\section*{Diffusion-controlled filling of a linear interface dopant trap}

\subsection*{1. Premises and conventions}

Silicon fills $x>0$ and oxide fills $x<0$. $C(x,t)$ is the number of dissolved dopant atoms per volume of silicon, $C_s(t)=C(0,t)$ its value next to the interface, and $\sigma(t)$ the number of trapped atoms per interface area. A flux is positive in the $+x$ direction.

\begin{enumerate}
\item[P1.] The silicon is semi-infinite and laterally uniform. The interface is plane and does not move.
\item[P2.] All dopant in the silicon is mobile and has no volume sources or sinks. Its flux obeys Fick's law, $J=-D\,\partial C/\partial x$. The diffusivity $D(t)>0$ is continuous in time and independent of $x$ and $C$.
\item[P3.] The oxide is impermeable: no dopant enters or leaves it.
\item[P4.] For $t>0$ the trap is in local equilibrium with the adjacent silicon and is linear,
\begin{equation}
\sigma(t)=H\,C_s(t),
\label{eq:iso}
\end{equation}
with a constant model parameter $H>0$.
\item[P5.] Initially the trap is empty and the doping is uniform: $\sigma(0)=0$ and $C(x,0)=C_b$ for $x>0$. The concentration stays bounded and tends to $C_b$ as $x\to\infty$.
\end{enumerate}

By \eqref{eq:iso}, $H$ is a length: the thickness of silicon that holds, at concentration $C_s$, as many atoms as the trap. P4 contains no rate constant, so the filling rate is set by the diffusive supply. This is the meaning of diffusion control.

\subsection*{2. Boundary-value problem}

Conservation of atoms, $\partial C/\partial t=-\partial J/\partial x$, and P2 give
\begin{equation}
\frac{\partial C}{\partial t}=D(t)\,\frac{\partial^2C}{\partial x^2},\qquad x>0.
\label{eq:fick}
\end{equation}
Next count the atoms in the trap and in a silicon slab $0<x<\delta$. By P1 and P3 nothing crosses the oxide side, so the content changes by the inflow at $x=\delta$:
\begin{equation}
\frac{d}{dt}\left[\sigma+\int_0^\delta C\,dx\right]=-J(\delta,t).
\end{equation}
At $t>0$ let $\delta\to0$. The slab term vanishes and
\begin{equation}
\frac{d\sigma}{dt}=D(t)\,\frac{\partial C}{\partial x}\bigg|_{x=0}.
\label{eq:bal}
\end{equation}
The trap thus gains atoms when the concentration rises into the silicon.

The same factor $D(t)$ multiplies the right sides of \eqref{eq:fick} and \eqref{eq:bal}. Remove it with the integrated diffusivity
\begin{equation}
u(t)=\int_0^t D(t')\,dt',
\label{eq:u}
\end{equation}
which has the dimension of an area. Since $D>0$, $u$ increases strictly with $t$ and can replace it, with $\partial/\partial t=D\,\partial/\partial u$. Let subscripts $x$ and $u$ denote partial derivatives. Dividing both equations by $D$,
\begin{equation}
C_u=C_{xx},\qquad \frac{d\sigma}{du}=C_x(0,u),\qquad \sigma=H\,C(0,u).
\label{eq:bvp}
\end{equation}
The diffusivity no longer appears. Two histories $D(t)$ that reach the same $u$ give the same profile and the same trapped dose. For constant $D$, $u=Dt$.

\subsection*{3. Laplace transform}

For $p>0$ define
\begin{equation}
\hat C(x,p)=\int_0^\infty e^{-pu}\,C(x,u)\,du,\qquad q=\sqrt p,
\end{equation}
and $\hat\sigma(p)$ likewise. Integration by parts turns $C_u$ into $p\hat C-C(x,0)$. With P5 the diffusion equation becomes
\begin{equation}
\hat C_{xx}-p\,\hat C=-C_b .
\end{equation}
A particular solution is $C_b/p$, and the homogeneous solutions are $e^{\pm qx}$. Boundedness excludes $e^{+qx}$, so
\begin{equation}
\hat C=\frac{C_b}{p}+B(p)\,e^{-qx}.
\label{eq:gen}
\end{equation}
The two interface conditions in \eqref{eq:bvp} transform to
\begin{equation}
p\,\hat\sigma-\sigma(0)=-qB,\qquad \hat\sigma=H\left(\frac{C_b}{p}+B\right).
\end{equation}
The initial value entering here is that of the trap, $\sigma(0)=0$; the datum $C(x,0)=C_b$ is prescribed for $x>0$ and not at the interface. Eliminating $\hat\sigma$ gives $H(C_b+pB)=-qB$. Since $Hp+q=Hq\,(q+1/H)$,
\begin{equation}
B=-\frac{C_b}{q\,(q+1/H)},\qquad \hat\sigma=\frac{HC_b}{p\,(1+Hq)}.
\label{eq:B}
\end{equation}
Introduce the fractional depletion $w=1-C/C_b$. From \eqref{eq:gen} and \eqref{eq:B},
\begin{equation}
\hat w(x,p)=\frac{e^{-qx}}{q\,(q+1/H)}.
\label{eq:what}
\end{equation}

\subsection*{4. Inversion}

\paragraph{Step 1: one transform pair.} Define
\begin{equation}
g(a,u)=\frac{e^{-a^2/4u}}{\sqrt{\pi u}},\qquad a\ge0 .
\end{equation}
With $u=v^2$ its transform is
\begin{equation}
\hat g(a,p)=\frac{2}{\sqrt\pi}\int_0^\infty\exp\left(-pv^2-\frac{a^2}{4v^2}\right)dv .
\end{equation}
At $a=0$ this is a Gaussian integral, equal to $1/q$. For $a>0$, differentiation with respect to $a$ brings down the factor $-a/(2v^2)$. Substitute $v'=a/(2qv)$. This interchanges the two terms of the exponent and gives $a\,|dv|/(2v^2)=q\,|dv'|$. Hence $\partial\hat g/\partial a=-q\,\hat g$, and
\begin{equation}
\hat g(a,p)=\frac{e^{-qa}}{q}.
\label{eq:pair}
\end{equation}

\paragraph{Step 2: superposition.} Write the remaining factor of \eqref{eq:what} as
\begin{equation}
\frac{1}{q+1/H}=\int_0^\infty e^{-(q+1/H)y}\,dy .
\end{equation}
By \eqref{eq:pair}, $\hat w=\int_0^\infty e^{-y/H}\,\hat g(x+y,p)\,dy$. The integrands are positive, so the integrations over $y$ and $u$ may be interchanged (Tonelli's theorem). A continuous function is fixed by its Laplace transform (Lerch's theorem). Therefore
\begin{equation}
w(x,u)=\frac{1}{\sqrt{\pi u}}\int_0^\infty\exp\left[-\frac yH-\frac{(x+y)^2}{4u}\right]dy .
\label{eq:wint}
\end{equation}

\paragraph{Step 3: completing the square.} The exponent is rearranged with
\begin{equation}
\frac yH+\frac{(x+y)^2}{4u}=\frac{(x+y+2u/H)^2}{4u}-\frac xH-\frac{u}{H^2}.
\end{equation}
Put $\eta=(x+y+2u/H)/(2\sqrt u)$, so that $dy=2\sqrt u\,d\eta$, and use the definition $\operatorname{erfc}\xi=(2/\sqrt\pi)\int_\xi^\infty e^{-\eta^2}d\eta$. The depletion profile is
\begin{equation}
w(x,u)=\exp\left(\frac xH+\frac{u}{H^2}\right)\operatorname{erfc}\left(\frac{x}{2\sqrt u}+\frac{\sqrt u}{H}\right).
\label{eq:w}
\end{equation}

\paragraph{Result.} Set $x=0$ and use $\sigma=HC_b\,[1-w(0,u)]$. Under P1--P5,
\begin{equation}
\sigma=HC_b\,f(z),\qquad f(z)=1-e^{z^2}\operatorname{erfc}z,\qquad z=\frac{\sqrt{u(t)}}{H}.
\label{eq:main}
\end{equation}
For constant $D$ this reads
\begin{equation}
\boxed{\;\sigma(t)=HC_b\left[1-\exp\left(\frac{Dt}{H^2}\right)\operatorname{erfc}\left(\frac{\sqrt{Dt}}{H}\right)\right]\;}
\label{eq:const}
\end{equation}
By \eqref{eq:iso}, the filling fraction $f$ also equals $C_s/C_b$.

\subsection*{5. Verification and uniqueness}

\paragraph{Field equation and interface balance.} Differentiate \eqref{eq:w}, writing $g=g(x,u)$:
\begin{equation}
w_x=\frac wH-g,\qquad w_u=\frac{w}{H^2}-\frac gH+\frac{x\,g}{2u}.
\label{eq:der}
\end{equation}
Since $g_x=-xg/(2u)$, a second derivative of the first relation gives $w_{xx}=w_u$. At $x=0$ the two relations give $Hw_u=w_x$, which is the interface balance in \eqref{eq:bvp}.

\paragraph{Initial and far-field values.} Replacing $e^{-y/H}$ by $1$ in \eqref{eq:wint} gives
\begin{equation}
0<w(x,u)<\operatorname{erfc}\frac{x}{2\sqrt u}.
\end{equation}
So $C\to C_b$ as $u\to0$ at fixed $x>0$, and as $x\to\infty$ at fixed $u$. At the interface, \eqref{eq:w} gives $w(0,u)\to1$ as $u\to0$. Hence $\sigma$ starts from zero, and the empty trap pulls $C_s$ to zero at the first instant.

\paragraph{Dose.} By \eqref{eq:der}, $w=H(w_x+g)$, and $\int_0^\infty g\,dx=1$. Thus
\begin{equation}
\int_0^\infty(C_b-C)\,dx=HC_b\,[1-w(0,u)]=\sigma .
\label{eq:dose}
\end{equation}
The dose missing from the silicon equals the dose in the trap.

\paragraph{Uniqueness.} Let $\phi$ be the difference of two solutions of \eqref{eq:bvp} with the same initial data, and set
\begin{equation}
E(u)=\int_0^\infty\phi^2\,dx+H\,\phi(0,u)^2 .
\end{equation}
Admit solutions for which $\phi$ and $\phi_x$ are square-integrable and vanish at infinity, and $E\to0$ as $u\to0$. Integration by parts and $H\phi_u(0,u)=\phi_x(0,u)$ give
\begin{equation}
\frac{dE}{du}=-2\phi\phi_x\big|_{x=0}-2\int_0^\infty\phi_x^2\,dx+2\phi\phi_x\big|_{x=0}\le0 .
\end{equation}
A non-negative function that starts at zero and cannot increase is zero. Hence $\phi=0$, and \eqref{eq:w} is the unique solution in this class.

\subsection*{6. Shape of the filling curve}

Set $x=0$ and $y=2\sqrt u\,\eta$ in \eqref{eq:wint}:
\begin{equation}
1-f(z)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-\eta^2}e^{-2z\eta}\,d\eta .
\label{eq:fint}
\end{equation}
Differentiation under the integral shows $f'>0$ and $f''<0$. Also $f(0)=0$ and $f\to1$ as $z\to\infty$. The trapped dose therefore rises monotonically. If $u\to\infty$ as $t\to\infty$, as for constant $D$, the dose tends to the equilibrium value $HC_b$, which is independent of $D$.

\paragraph{Initial uptake.} By \eqref{eq:fint}, $f$ is the integral of $1-e^{-2z\eta}$ with weight $(2/\sqrt\pi)\,e^{-\eta^2}$. For $b\ge0$ one has $b-b^2/2\le1-e^{-b}\le b$. Take $b=2z\eta$ and use $\int_0^\infty\eta\,e^{-\eta^2}d\eta=1/2$ and $\int_0^\infty\eta^2e^{-\eta^2}d\eta=\sqrt\pi/4$:
\begin{equation}
\frac{2z}{\sqrt\pi}-z^2\le f(z)\le\frac{2z}{\sqrt\pi}.
\label{eq:early}
\end{equation}
For $z\ll1$, then, $\sigma$ approaches
\begin{equation}
\sigma_0=2C_b\sqrt{\frac u\pi},\qquad\text{that is,}\qquad \sigma_0=2C_b\sqrt{\frac{Dt}{\pi}}\quad\text{for constant }D.
\label{eq:s0}
\end{equation}
Dividing \eqref{eq:early} by $2z/\sqrt\pi$ bounds the relative shortfall:
\begin{equation}
0\le1-\frac{\sigma}{\sigma_0}\le\frac{\sqrt\pi}{2}\,z .
\label{eq:short}
\end{equation}
The length $H$ has cancelled from \eqref{eq:s0}. The reason follows from \eqref{eq:w}: as $H\to\infty$ at fixed $u$, $w\to\operatorname{erfc}[x/(2\sqrt u)]$. This is the profile at a perfect sink, $C_s=0$, and its missing dose is $\sigma_0$. While $C_s\ll C_b$, the trap takes up dopant as a perfect sink does.

\paragraph{Late approach.} Insert $1-\eta^2\le e^{-\eta^2}\le1$ in \eqref{eq:fint} and integrate:
\begin{equation}
\frac{1}{\sqrt\pi\,z}\left(1-\frac{1}{2z^2}\right)\le1-f(z)\le\frac{1}{\sqrt\pi\,z}.
\label{eq:late}
\end{equation}
For $z\gg1$ the unfilled fraction is therefore $H/\sqrt{\pi u}$ to leading order. At constant $D$ it decays as $t^{-1/2}$.

\paragraph{Rate.} Equations \eqref{eq:bal} and \eqref{eq:der} give
\begin{equation}
\frac{d\sigma}{dt}=D\,C_b\left[\frac{1}{\sqrt{\pi u}}-\frac{1-f(z)}{H}\right].
\label{eq:rate}
\end{equation}
The first term is the perfect-sink rate $d\sigma_0/dt$. The second is the reduction caused by the rise of $C_s$.

\paragraph{Filling times.} Since $f$ is monotonic, each filling fraction is reached at a single $z$. Numerical solution gives $f=1/2$ at $z_{1/2}=0.769$ and $f=9/10$ at $z_{9/10}=5.55$. For constant $D$,
\begin{equation}
t_{1/2}=0.591\,\frac{H^2}{D},\qquad t_{9/10}=30.9\,\frac{H^2}{D}.
\label{eq:times}
\end{equation}
Neither time depends on $C_b$.

\subsection*{7. Transiently enhanced diffusivity}

Model the enhancement after implantation by the assumed, spatially uniform law
\begin{equation}
D(t)=D_0\left(1+A\,e^{-t/\tau}\right).
\label{eq:ted}
\end{equation}
Here $D_0$ is the unenhanced diffusivity, $A>0$ the initial relative excess and $\tau$ its decay time. Time is counted from the start of an isothermal anneal, and $H$ is taken to be unaffected by the implant. P2 and P4 then hold, and \eqref{eq:main} applies with
\begin{equation}
u(t)=D_0\left[t+A\tau\left(1-e^{-t/\tau}\right)\right].
\label{eq:uted}
\end{equation}
For $t\ll\tau$ this tends to $(1+A)D_0t$. For $t\gg\tau$ it tends to $D_0(t+A\tau)$: the completed transient is equivalent to an extra anneal of duration $A\tau$ at $D_0$.

Let $\sigma_{\rm ref}(t)$ be the uptake \eqref{eq:const} with $D=D_0$. From $0\le1-e^{-t/\tau}\le t/\tau$ follows $D_0t\le u\le(1+A)D_0t$. Because $f$ is increasing and concave with $f(0)=0$, it obeys $f(z)\le f(\lambda z)\le\lambda f(z)$ for $\lambda\ge1$. Hence
\begin{equation}
1\le\frac{\sigma(t)}{\sigma_{\rm ref}(t)}\le\sqrt{1+A}.
\label{eq:gain}
\end{equation}
By \eqref{eq:s0} the upper bound is approached as $t\to0$. The lower bound is approached as $t\to\infty$, when both doses tend to $HC_b$.

\subsection*{8. Numerical illustration: implanted phosphorus}

Take a model of phosphorus-implanted silicon under a static oxide, with a flat profile at $C_b=10^{18}\ \mathrm{cm^{-3}}$, annealed for $t_a=1800$ s. The assumed parameters are $H=20$ nm, $D_0=10^{-17}\ \mathrm{cm^2/s}$, $A=1000$ and $\tau=600$ s. All results below belong to this model.

The equilibrium dose is $HC_b=2.00 \times 10^{12}\ \mathrm{cm^{-2}}$. The table follows from \eqref{eq:uted}, \eqref{eq:main} and \eqref{eq:s0}; its last column follows from \eqref{eq:const} with $D=D_0$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$t$ (s) & $\sqrt u$ (nm) & $z$ & $\sigma/HC_b$ & $\sigma_0/HC_b$ & $\sigma_{\rm ref}/HC_b$\\
\hline
$1$ & $1.00$ & $0.0500$ & $0.0540$ & $0.0564$ & $0.00178$\\
$10$ & $3.15$ & $0.158$ & $0.156$ & $0.178$ & $0.00562$\\
$100$ & $9.60$ & $0.480$ & $0.374$ & $0.542$ & $0.0176$\\
$600$ & $19.5$ & $0.975$ & $0.565$ & $1.10$ & $0.0422$\\
$1800$ & $23.9$ & $1.20$ & $0.621$ & $1.35$ & $0.0714$\\
\hline
\end{tabular}
\end{center}

In the first row $\sigma$ lies 4.27\,\% below $\sigma_0$, within the bound of 4.43\,\% set by \eqref{eq:short}. In the last row $\sigma_0$ exceeds the equilibrium dose, so the full expression \eqref{eq:main} is required.

How long does the trap keep the lead that the transient gives it? The plot follows $\sigma$, $\sigma_0$ and $\sigma_{\rm ref}$ far beyond the end of the anneal, with $H=20$ nm, $D_0=10^{-17}\ \mathrm{cm^2/s}$, $A=1000$ and $\tau=600$ s held fixed. The dose $\sigma$ first rises with the perfect-sink value $\sigma_0$, falls below it, and stalls short of equilibrium after a few $\tau$; only at times of order $A\tau=6.0 \times 10^{5}$ s does it rise appreciably again, as $\sigma_{\rm ref}$ catches up and both approach $HC_b$.

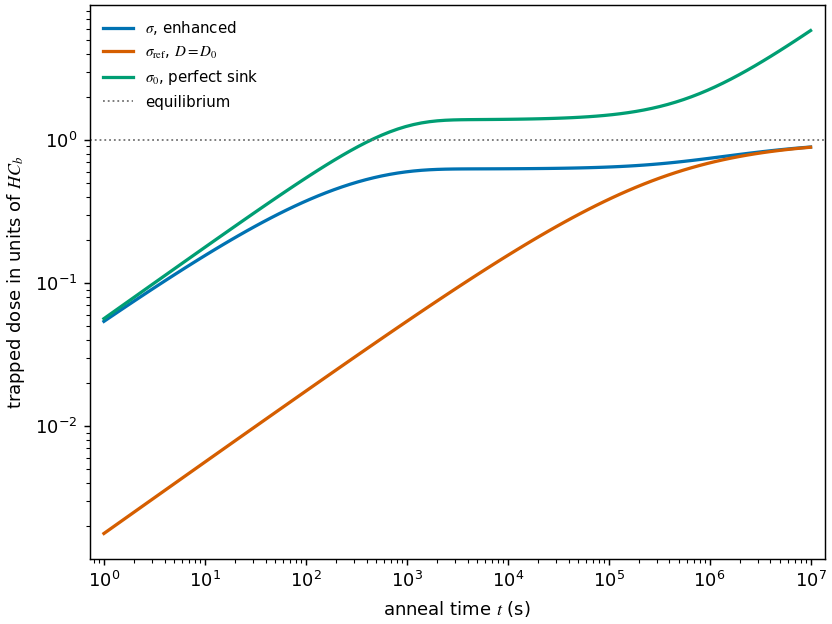

Half filling needs $u=z_{1/2}^2H^2=237\ \mathrm{nm^2}$. Solving \eqref{eq:uted} for this value gives $t=300$ s, less than one decay time. Without the enhancement, \eqref{eq:times} gives $2.37 \times 10^{5}$ s.

At the end of the anneal the trap holds
\begin{equation}
\sigma(t_a)=1.24 \times 10^{12}\ \mathrm{cm^{-2}},
\end{equation}
and the adjacent silicon is at $C_s=6.21 \times 10^{17}\ \mathrm{cm^{-3}}$. By \eqref{eq:dose} the silicon has lost the same dose, and by \eqref{eq:w} its fractional depletion falls to $1/100$ at a depth of 81.7 nm. Without the enhancement the trap would hold $1.43 \times 10^{11}\ \mathrm{cm^{-2}}$. The transient thus multiplies the phosphorus loss by 8.69, within the limit $\sqrt{1+A}=31.6$ of \eqref{eq:gain}.